# Square-root law for nitrogen-oxygen shallow donors in silicon

In nitrogen-doped Czochralski silicon, a single nitrogen atom bound to $m$ interstitial oxygen atoms forms a complex $\mathrm{NO}_m$, taken here as a shallow single donor. When nearly all nitrogen sits in pairs $\mathrm N_2$, equilibrium gives

$$[\mathrm{NO}_m]=K_m[\mathrm O_i]^m\sqrt{\frac{N_{\rm tot}/2}{K}} ,$$

so at fixed temperature and fixed free oxygen the donor concentration grows as the square root of total nitrogen. The derivation starts from the free energy of a dilute solution, and it also yields the error made when some nitrogen is unpaired.

## Conventions and premises

Square brackets denote numbers per volume. $N_{\rm tot}$ counts nitrogen atoms, so a pair counts twice. The two equilibrium constants are defined by

$$[\mathrm N_2]=K[\mathrm N_1]^2,\qquad [\mathrm{NO}_m]=K_m[\mathrm N_1][\mathrm O_i]^m .$$

Hence $K$ has the dimension of a volume and $K_m$ that of a volume to the power $m$. The symbol $[\mathrm{NO}_m]$ includes both the neutral and the ionised complex.

The premises are:

1. **Species.** Nitrogen occurs as single atoms $\mathrm N_1$, pairs $\mathrm N_2$ and complexes $\mathrm{NO}_m$ with $m=1,\dots,M$. Pairs that carry oxygen are added in Step 7.
2. **Dilution.** Each species occupies a small fraction of its possible places, and defects do not interact unless they are bound in one complex.
3. **Equilibrium.** The anneal is long enough for these species to reach equilibrium with one another at temperature $T$. No nitrogen enters or leaves the crystal.
4. **Oxygen.** The free interstitial concentration $[\mathrm O_i]$ is prescribed and is the same in all crystals compared.
5. **Charge.** $\mathrm N_1$ and $\mathrm N_2$ are neutral, while $\mathrm{NO}_m$ is neutral or singly positive. The electron concentration $n$ during the anneal is held fixed in Steps 1 to 5. Step 6 derives when this is justified.

## Step 1: free energy of the dissolved species

Let species $i$ have concentration $c_i$ and contain $a_i$ nitrogen and $b_i$ oxygen atoms. Let it have given up $q_i$ electrons. Let $N_s$ be the density of lattice sites and $\theta_i$ the number of equivalent configurations per site, including spin degeneracy.

In a volume $V$ there are $M_i=c_iV$ such defects. Under dilution they can be placed in

$$W_i=\frac{(\theta_iN_sV)^{M_i}}{M_i!}$$

ways. Stirling's formula for large $M_i$ gives the configurational entropy per volume

$$\frac{k_B\ln W_i}{V}=-k_B\,c_i\left[\ln\frac{c_i}{\theta_iN_s}-1\right].$$

Let $g_i$ be the free energy of one defect without this configurational part. Oxygen and electrons are exchanged with reservoirs of chemical potentials $\mu_{\rm O}$ and $\mu_e$. The function to be minimised is therefore

$$\Phi=\sum_i c_i\left[g_i+q_i\mu_e-b_i\mu_{\rm O}+k_BT\left(\ln\frac{c_i}{\theta_iN_s}-1\right)\right].$$

The term $+q_i\mu_e$ appears because the $q_i$ released electrons enter the electron reservoir. The term $-b_i\mu_{\rm O}$ appears because the bound oxygen was taken out of the oxygen reservoir. The sum runs over all nitrogen-bearing species, with the constraint

$$\sum_i a_ic_i=N_{\rm tot}.$$

## Step 2: mass action

Introduce a Lagrange multiplier $\mu_{\rm N}$ for the constraint. Differentiation of $\Phi-\mu_{\rm N}\sum_ia_ic_i$ gives

$$g_i+q_i\mu_e-b_i\mu_{\rm O}-a_i\mu_{\rm N}+k_BT\ln\frac{c_i}{\theta_iN_s}=0,$$

because the derivative of $c(\ln c-1)$ is $\ln c$. The second derivative of each term of $\Phi$ is $k_BT/c_i>0$. Thus $\Phi$ is strictly convex, and since the constraint is linear, the stationary point is the unique minimum. Solving for the concentration,

$$c_i=\theta_iN_s\exp\left[-\frac{g_i+q_i\mu_e-b_i\mu_{\rm O}-a_i\mu_{\rm N}}{k_BT}\right].$$

**Pairs.** For $\mathrm N_1$, $a=1$; for $\mathrm N_2$, $a=2$. In the ratio $[\mathrm N_2]/[\mathrm N_1]^2$ the multiplier $\mu_{\rm N}$ cancels:

$$K=\frac{\theta_P}{\theta_1^2N_s}\exp\frac{2(g_1-g_P/2)}{k_BT},$$

where the index $P$ marks the pair. This ratio depends on temperature but not on $N_{\rm tot}$.

**Oxygen complexes.** Free interstitial oxygen obeys the same dilute-solution formula,

$$[\mathrm O_i]=\theta_{\rm O}N_s\exp\frac{\mu_{\rm O}-g_{\rm O}}{k_BT}.$$

For a neutral complex $\mathrm{NO}_m^0$, with $a=1$ and $b=m$, division by $[\mathrm N_1][\mathrm O_i]^m$ cancels both $\mu_{\rm N}$ and $\mu_{\rm O}$:

$$K_m^0=\frac{\theta_m}{\theta_1\theta_{\rm O}^mN_s^m}\exp\frac{g_1+mg_{\rm O}-g_m}{k_BT}.$$

The ionised complex has its own $\theta$ and $g$, and an extra factor $\exp(-\mu_e/k_BT)$. For non-degenerate electrons $n\propto\exp(\mu_e/k_BT)$, so this factor is proportional to $1/n$. Adding the two charge states,

$$K_m(n)=K_m^0+\frac{\kappa_m}{n},$$

with $\kappa_m$ dependent on temperature alone at fixed pressure. At fixed $n$, $K_m$ is a constant, as its definition requires.

The origin of the square root is now visible. A species with one nitrogen atom is proportional to $e^{\mu_{\rm N}/k_BT}$, and a species with two is proportional to the square of that factor.

## Step 3: nitrogen balance

Write $x=[\mathrm N_1]$ and collect all species with one nitrogen atom in

$$S=1+\sum_{m=1}^{M}K_m[\mathrm O_i]^m .$$

Their total concentration is $Sx$. Each pair holds two nitrogen atoms, hence

$$N_{\rm tot}=Sx+2Kx^2 .$$

The product of the two roots of this quadratic has the sign of $-N_{\rm tot}/K$ and is negative, so one root is positive:

$$x=\frac{N_{\rm tot}}{S/2+\sqrt{S^2/4+2KN_{\rm tot}}}.$$

The donor concentration is the sum over complexes that contain oxygen,

$$D=\sum_{m=1}^{M}[\mathrm{NO}_m]=(S-1)\,x .$$

## Step 4: the paired limit

Define the paired fraction as the fraction of nitrogen atoms in pairs,

$$f=\frac{2[\mathrm N_2]}{N_{\rm tot}}=\frac{2Kx^2}{N_{\rm tot}} .$$

Solving this definition for $x$ and inserting the result into mass action gives

$$x=\sqrt{\frac{fN_{\rm tot}/2}{K}},\qquad [\mathrm{NO}_m]=K_m[\mathrm O_i]^m\sqrt{\frac{fN_{\rm tot}/2}{K}} .$$

No approximation beyond the premises has been made so far. The paired limit is $f\to1$, which leaves

$$\boxed{[\mathrm{NO}_m]=K_m[\mathrm O_i]^m\sqrt{\frac{N_{\rm tot}/2}{K}}}$$

Summing over $m$ gives the donor concentration of the square-root law,

$$D_0=(S-1)\sqrt{\frac{N_{\rm tot}/2}{K}} .$$

The factor two under the root comes from counting atoms: the pair concentration tends to $N_{\rm tot}/2$, not to $N_{\rm tot}$. Each complex follows the same power of $N_{\rm tot}$ whatever its $m$. The sum therefore does so too, and the ratios between complexes do not depend on nitrogen.

## Step 5: size of the error and the local exponent

The unpaired nitrogen is $(1-f)N_{\rm tot}=Sx$. Inserting $x$ from Step 4,

$$\frac{1-f}{\sqrt f}=\frac{S}{\sqrt{2KN_{\rm tot}}}=2\delta,\qquad \delta=\frac{S}{\sqrt{8KN_{\rm tot}}} .$$

This is a quadratic for $\sqrt f$, whose positive root is

$$\sqrt f=\sqrt{1+\delta^2}-\delta .$$

Since $D=\sqrt f\,D_0$ and $\sqrt{1+\delta^2}>1$, the donor concentration satisfies

$$(1-\delta)D_0<D<D_0 .$$

The square-root law overestimates the donors, and the difference is less than the fraction $\delta$ of $D_0$. The paired limit thus means $\delta\ll1$, or $N_{\rm tot}\gg S^2/K$. Half of the nitrogen is paired when $f=1/2$, which the relation above places at $N_{\rm tot}=S^2/K$. More oxygen complexing raises $S$ and shifts this point to higher nitrogen.

The power of $N_{\rm tot}$ at any degree of pairing follows by logarithmic differentiation of the nitrogen balance:

$$\frac{d\ln N_{\rm tot}}{d\ln x}=\frac{Sx+4Kx^2}{N_{\rm tot}}=(1-f)+2f=1+f .$$

At fixed $S$, $D$ is proportional to $x$, so

$$\frac{d\ln D}{d\ln N_{\rm tot}}=\frac1{1+f} .$$

The exponent falls from 1 for unpaired nitrogen to $1/2$ for fully paired nitrogen.

## Step 6: when the electron concentration may be held fixed

Let the crystal contain no charged dopants besides the ionised complexes, and let $n_i$ be the intrinsic carrier concentration at the anneal temperature. The hole concentration is $n_i^2/n$. With

$$A=x\sum_{m=1}^{M}\kappa_m[\mathrm O_i]^m,$$

the ionised donor concentration is $D^+=A/n$. Charge neutrality reads

$$n-\frac{n_i^2}{n}=\frac An\quad\Longrightarrow\quad n=\sqrt{n_i^2+A} .$$

Therefore $n$ stays close to $n_i$ when $A\ll n_i^2$. To turn this into a bound, set $y=A/n_i^2$. The function $(1+y)^{-1/2}$ is convex and lies above its tangent at $y=0$, so

$$1-\frac{n_i}{n}=1-\frac1{\sqrt{1+y}}\le\frac y2 .$$

The quantity $A/n_i$ is the ionised part of the donor concentration evaluated at $n=n_i$ with the actual $x$. Because $f\le1$ in the expression for $x$ of Step 4, it cannot exceed $D_0$ evaluated at $n=n_i$. Thus $y\le D_0/n_i$. Replacing $n_i$ by the actual $n$ lowers each $K_m$ by at most the fraction

$$\varepsilon=\frac{D_0}{2n_i} .$$

The effect on $D$ has the same bound. Lower $K_m$ reduce $S-1$ by at most the fraction $\varepsilon$, and the smaller $S$ does not reduce $x$. So $D=(S-1)x$ falls by at most the fraction $\varepsilon$. It does not rise, because $D=N_{\rm tot}-x-2[\mathrm N_2]$ decreases with $x$.

The opposite case shows why the premise matters. If $A\gg n_i^2$, then $n\approx\sqrt A$ and $D^+=A/n\approx\sqrt A\propto\sqrt x$. With paired nitrogen, $x\propto N_{\rm tot}^{1/2}$, and the ionised donors grow as $N_{\rm tot}^{1/4}$. When instead $A\ll n_i^2$, intrinsic carriers set $n\approx n_i$, and with paired nitrogen the ionised donors $D^+\approx A/n_i\propto x$ of this crystal follow the square-root law.

## Step 7: pairs that carry oxygen

Suppose that neutral complexes $\mathrm N_2\mathrm O_k$ also form. Step 2 with $a=2$ and $b=k$ gives

$$[\mathrm N_2\mathrm O_k]=L_k[\mathrm N_2][\mathrm O_i]^k,$$

where $L_k$ depends on temperature. All species with two nitrogen atoms add up to $K'x^2$, with

$$K'=K\left(1+\sum_{k\ge1}L_k[\mathrm O_i]^k\right).$$

The nitrogen balance becomes $N_{\rm tot}=Sx+2x^2K'$. It has the form of Step 3, so every result of Steps 3 to 5 holds with $K$ replaced by $K'$ and with $f$ counting the nitrogen in all paired species. The square root of $N_{\rm tot}$ survives.

The dependence on oxygen changes. Let $\bar m$ be the mean number of oxygen atoms per donor, and $\bar k$ the mean number per paired species, bare pairs included. Differentiating $D_0$ of Step 4, with $K$ replaced by $K'$, at fixed $N_{\rm tot}$, $T$ and $n$ gives

$$\frac{d\ln D_0}{d\ln[\mathrm O_i]}=\bar m-\frac{\bar k}2 .$$

Comparing crystals of different nitrogen content thus requires equal free oxygen, as stated in premise 4.

## Numerical illustration: a nitrogen-doped Czochralski model crystal

The crystal contains 2 × 10¹⁵ cm$^{-3}$ nitrogen and is equilibrated at 650 °C, which is 923.15 K. The free oxygen concentration is assumed to be 7 × 10¹⁷ cm$^{-3}$, and the site density is assumed to be 5 × 10²² cm$^{-3}$. The model has donors with $m=1$ and $m=2$ and no oxygen on the pairs.

Write the constants with effective binding free energies,

$$K=\frac{e^{B_P/k_BT}}{N_s},\qquad K_m=\frac{e^{B_m/k_BT}}{N_s^m} .$$

These energies absorb the configuration numbers and, for the donors, the sum over charge states at $n=n_i$. The assumed values are $B_P=$ 2.1 eV, $B_1=$ 1.0 eV and $B_2=$ 1.8 eV. The results below are those of this model.

| Quantity | Value |
|---|---|
| $K$ | 5.83 × 10⁻¹² cm$^3$ |
| $K_1$ | 5.76 × 10⁻¹⁸ cm$^3$ |
| $K_2$ | 2.68 × 10⁻³⁶ cm$^6$ |
| $K_1[\mathrm O_i]$ | 4.03 |
| $K_2[\mathrm O_i]^2$ | 1.32 |
| $S$ | 6.35 |
| $x$ in the paired limit | 1.31 × 10¹³ cm$^{-3}$ |

The square-root law then gives

- $[\mathrm{NO}_1]=$ 5.28 × 10¹³ cm$^{-3}$,
- $[\mathrm{NO}_2]=$ 1.72 × 10¹³ cm$^{-3}$,
- $D_0=$ 7.00 × 10¹³ cm$^{-3}$.

**Pairing.** The error parameter is $\delta=$ 0.0208. Solving the full nitrogen balance gives a paired fraction $f=$ 0.959 and a donor concentration $D=$ 6.86 × 10¹³ cm$^{-3}$. This lies below $D_0$ by 2.1 percent of $D_0$, within the bound $\delta$. The local exponent $1/(1+f)$ is 0.510.

**Charge.** With an assumed intrinsic concentration $n_i=$ 5 × 10¹⁷ cm$^{-3}$ at the anneal temperature, the bound of Step 6 is $\varepsilon=$ 7.0 × 10⁻⁵. This is less than one hundredth of $\delta$, so in this model the shift of $n$ affects the donors far less than the bound set by unpaired nitrogen.

**Scaling.** Let the nitrogen content rise fourfold to 8.00 × 10¹⁵ cm$^{-3}$ at the same temperature and free oxygen. The square-root law predicts that the donor concentration doubles, while the full balance at $n=n_i$ gives a donor ratio of 2.021. Fourfold nitrogen thus brings close to twofold shallow donors.

Step 5 is illustrated by the donor concentration of the model crystal plotted against total nitrogen, at 650 °C, $[\mathrm O_i]=$ 7 × 10¹⁷ cm$^{-3}$ and $n=n_i$. The full balance follows the line for unpaired nitrogen at low $N_{\rm tot}$ and approaches the square-root law from below at high $N_{\rm tot}$. The vertical line marks $N_{\rm tot}=S^2/K=$ 6.91 × 10¹² cm$^{-3}$, where half of the nitrogen is paired.

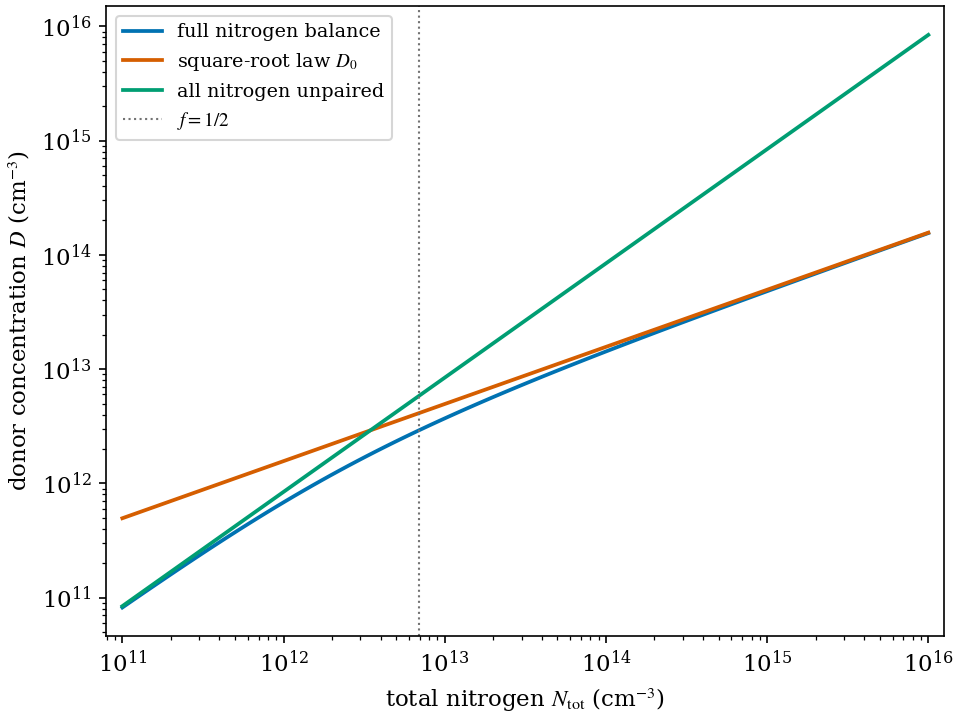

